# Stray capacitance and the rise time of a charge pump

A Dickson pump with $N$ stage capacitors $C$, clocked at frequency $f$ with swing $V_{DD}$, charges a capacitive load $C_L$ from $V_{DD}$ to $V$ in the time

$$t_0=\frac{N}{fC}\left(C_L+\frac{NC}{3}\right)\ln\frac{N V_{DD}}{(N+1)V_{DD}-V}.$$

One assumption behind this formula is that a pumped node has no capacitance to ground. Here that assumption is dropped: each node carries a linear stray capacitance $\alpha C$ to ground. The other premises stay:

- The $N+1$ switches have no voltage drop, pass no reverse charge and equalise their two nodes in every half cycle.
- Neighbouring stages are driven by opposite clock phases.
- $C_L$ is much larger than the total node capacitance of the pump, and $N$ is large enough to treat the stage index as continuous.
- The output changes little in one clock cycle, and all nodes start at $V_{DD}$ with their clocks low.

## Where the assumption enters

**The voltage step.** When the clock of an isolated node rises by $V_{DD}$, the node rises by $S$. Its charge is conserved, so $C(S-V_{DD})+\alpha C S=0$, and

$$S=\frac{V_{DD}}{1+\alpha}.$$

Setting $S=V_{DD}$ is the first use of the assumption.

**The charge per volt.** The total capacitance of a node is $C_t=(1+\alpha)C$. Let $v_k$ be the voltage of node $k$ after charging, with its clock low. The clock lifts it to $v_k+S$, and it then delivers a charge $q$ to the next node. The switch equalises the two, so

$$v_{k+1}=v_k+S-\frac{q}{C_t},\qquad v_1=V_{DD}.$$

After $N$ such steps, a constant current $I=fq$ gives the output voltage

$$V=V_{DD}+NS-\frac{N I}{fC_t}.$$

Setting $C_t=C$ is the second use of the assumption.

## The rise with stray capacitance

Define the deficit $w$ of a node as its distance below its final, unloaded voltage. At stage position $x$, the relation above becomes

$$\frac{dw}{dx}=\frac{I(x)}{fC_t},\qquad w(0)=0.$$

At the output the deficit is $W=V_{DD}+NS-V$. Because the load dominates, the current is nearly the same along the pump, and the profile is $w=Wx/N$ to leading order. A node at $x$ therefore rises at the rate $(x/N)\,dV/dt$. The current at $x$ must charge the load and all nodes downstream:

$$I(x)=\frac{dV}{dt}\left[C_L+\int_x^N C_t\frac{x'}{N}\,dx'\right]
=\frac{dV}{dt}\left[C_L+C_t\frac{N^2-x^2}{2N}\right].$$

Integrating $dw/dx$ from $0$ to $N$ gives $W=\tau\,dV/dt$ with

$$\tau=\frac{N}{fC_t}\left(C_L+\frac{NC_t}{3}\right)=\frac{N C_L}{fC(1+\alpha)}+\frac{N^2}{3f}.$$

The pump thus acts as an added load of one third of its total node capacitance. The deficit starts at $NS$ and decays exponentially, so

$$t(\alpha)=\tau\,\ln\frac{NS}{V_{DD}+NS-V}.$$

For $\alpha=0$ this is $t_0$.

## The first correction

Let $\tau_0$ be $\tau$ at $\alpha=0$, and let

$$X=\frac{N V_{DD}}{(N+1)V_{DD}-V}$$

be the ratio of the initial to the final deficit in the ideal pump. Two derivatives at $\alpha=0$ are needed:

$$\frac{d\tau}{d\alpha}=-\frac{N C_L}{fC},\qquad
\frac{d}{d\alpha}\ln\frac{NS}{V_{DD}+NS-V}=X-1.$$

In the second one, the numerator contributes $-1$ and the shrinking final deficit contributes $+X$. The product rule gives the first-order correction

$$\boxed{\Delta t=\alpha\left[\tau_0\,(X-1)-\frac{N C_L}{fC}\ln X\right]}$$

The first term is the cost of the smaller voltage step. The second is a gain: a node with more capacitance passes more charge per volt of deficit, which lowers the output resistance.

The cost wins for every target $V$ between $V_{DD}$ and $(N+1)V_{DD}$. There $X>1$, hence $X-1>\ln X$, and $\tau_0$ exceeds $NC_L/(fC)$ by $N^2/(3f)$. Stray capacitance therefore lengthens the rise to first order. Relative to the ideal time,

$$\frac{\Delta t}{t_0}=\alpha\left[\frac{X-1}{\ln X}-\frac{C_L}{C_L+NC/3}\right].$$

## Size on an EEPROM high-voltage bus

The bus has $C_L=$ 50 pF and must reach $V=$ 15 V. The model pump has these assumed parameters: $V_{DD}=$ 3 V, $N=$ 6, $C=$ 2 pF and $f=$ 10 MHz. The stray ratio is assumed to be $\alpha=$ 0.1.

1. The deficit ratio is $X=$ 3.
2. The ideal time constant is $\tau_0=$ 16.2 µs, and the ideal rise time is $t_0=$ 17.8 µs.
3. The smaller step adds 3.24 µs, and the lower output resistance takes back 1.65 µs.
4. The first correction is $\Delta t=$ 1.59 µs, or 8.95 % of $t_0$.

The unexpanded formula $t(\alpha)$ shows what the first order leaves out. The table adds two further assumed stray ratios.

| $\alpha$ | First-order $\Delta t$ (µs) | $t(\alpha)-t_0$ (µs) | $t(\alpha)$ (µs) |
|---|---|---|---|
| 0.05 | 0.796 | 0.847 | 18.6 |
| 0.1 | 1.59 | 1.81 | 19.6 |
| 0.2 | 3.18 | 4.25 | 22.0 |

In all three rows the first-order value is below the full increase. The reason is the final deficit $V_{DD}+NS-V$, which shrinks as $\alpha$ grows and makes the logarithm rise faster than linearly. The deficit reaches zero at

$$\alpha_{\max}=\frac{(N+1)V_{DD}-V}{V-V_{DD}},$$

which is 0.500 for this pump. At or above that ratio the bus does not reach its target in any finite time.

The first-order correction $\Delta t$ is compared with the full increase $t(\alpha)-t_0$ in the figure, as the stray ratio varies at fixed $C_L=$ 50 pF, $V=$ 15 V, $V_{DD}=$ 3 V, $N=$ 6, $C=$ 2 pF and $f=$ 10 MHz. The two curves start with the same slope, but the full increase bends away from the straight line and climbs ever more steeply as $\alpha$ approaches $\alpha_{\max}$.

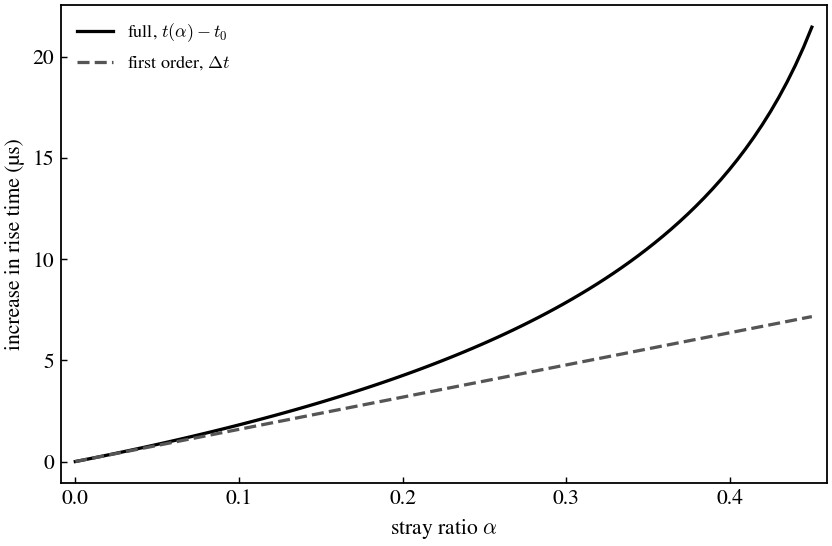

## Checking the time constant stage by stage

The continuous stage index can be tested against the discrete pump. In terms of deficits, each half cycle is plain charge sharing:

- With the even clocks high, node 1 is reset to zero deficit. The pairs (2,3) and (4,5) each take their mean, and node 6 and the load take their capacitance-weighted mean.
- With the odd clocks high, the pairs (1,2), (3,4) and (5,6) each take their mean.

The largest eigenvalue $\lambda$ of the full-cycle map sets the slowest decay, with time constant $-1/(f\ln\lambda)$. For $\alpha=$ 0.1 this is 14.87 µs, while the formula for $\tau$ gives 14.84 µs.

## Using the correction in a design

At fixed $\alpha$, both terms of $\tau$ scale as $1/f$, so the rise time does too. To recover the ideal rise time at $\alpha=$ 0.1, the model pump needs its clock raised by the factor $t(\alpha)/t_0=$ 1.10, to 11.0 MHz.